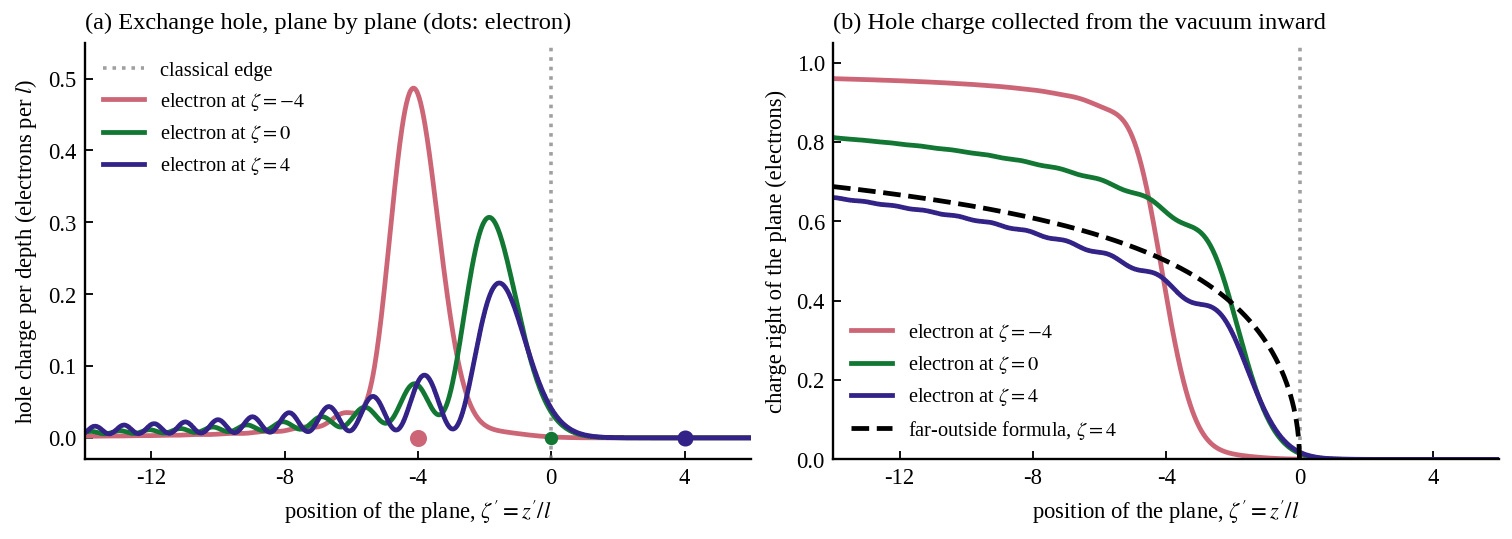

**Figure 1.** Exchange hole of non-interacting, spin-paired electrons in an endless linear potential ramp of slope $F$, calculated from the exact Airy orbitals. Positions are in units of $l=(2F)^{-1/3}$ (atomic units); the metal lies to the left of the classical edge, the vacuum to the right. (a) Hole charge per unit depth, integrated over each plane parallel to the surface, for an electron at the dot of the same colour. (b) The same charge accumulated from the vacuum inward; each complete hole contains one electron. Dashed: leading-order result for an electron far outside, evaluated at $\zeta=4$.

An electron leaving the metal does not take its exchange hole along. Between the green and dark blue dots in Fig. 1a the electron moves outward by $4l$, while the main peak of its hole shifts by only a few tenths of $l$. What changes is the weight. The shoulders near $\zeta'=-3$ in Fig. 1b mark the charge collected once the main peak has been crossed; from the green curve to the blue, about a fifth of an electron has moved from the peak region to greater depth. Far outside, the density comes almost entirely from orbitals close to the chemical potential with little in-plane motion. These are standing waves that run deep into the metal, and the hole inherits their ripples and their reach.

The dashed curve gives this reach a simple form. For an electron at height $\zeta$, the charge collected down to depth $d=-\zeta'$ is

$$Q(d)=\frac{2}{\pi}\arctan\sqrt{d/\zeta}.$$

Where it passes half an electron in Fig. 1b, the depth equals the height of the blue dot above the edge: the median of the hole lies at the electron's mirror position. Yet no charge is concentrated there. The part still missing at depth $d$ is $(2/\pi)\arctan\sqrt{\zeta/d}$, which drops to one tenth only at $d\approx40\,\zeta$. For $\zeta=4$ this is $160\,l$, more than ten times the depth drawn. The computed blue curve lies below the dashed one throughout the metal region shown, but the gap narrows towards the left.

So diffuse a hole still gives a compact energy. Averaging the inverse distance over the leading-order hole yields $1/(2\zeta l)$, as if all its charge sat at the mirror position, and half of this interaction gives $\epsilon_x\to-1/(4\zeta l)$ per electron. The image-like form thus arises from exchange alone, without an image charge. The coefficient $1/4$ belongs to the endless ramp; where the potential levels off on both sides, it depends on the ratio of work function to bandwidth.